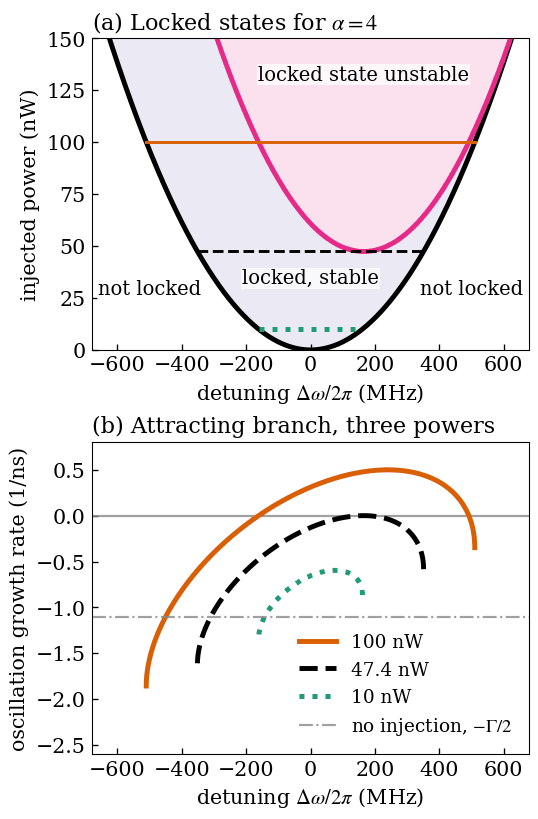

How much damping would keep this semiconductor laser stably locked across its whole range at 100 nW of injected power? In panel (b), read the top of the orange curve, $0.50\pm0.03\ \mathrm{ns^{-1}}$, and the dash-dotted line, $-1.10\pm0.03\ \mathrm{ns^{-1}}$. They are $1.60\pm0.06\ \mathrm{ns^{-1}}$ apart.

This distance is the most that injection can add to the growth rate of the relaxation oscillation between photons and carriers. In the linearized rate equations for weak injection it equals $K/2$, where $K$ is the locking half-range in angular frequency. Damping $\Gamma$ contributes $-\Gamma/2$, so stability throughout the interior of the range requires

$$\Gamma>K=2(1.60\pm0.06)=3.2\pm0.1\ \mathrm{ns^{-1}}.$$

The horizontal axis gives an independent check: take the detuning at which the orange curve ends on the right and multiply by $2\pi$.

The laser has only $\Gamma=2.2\ \mathrm{ns^{-1}}$. Where the orange curve lies above zero, from about $-160$ to $+490$ MHz, locked states therefore exist but don't survive. The model drawn leaves out gain compression. With a typical amount included, $\Gamma$ rises to about $4.9\ \mathrm{ns^{-1}}$ while $K$ hardly changes, and the magenta region no longer reaches down to 100 nW.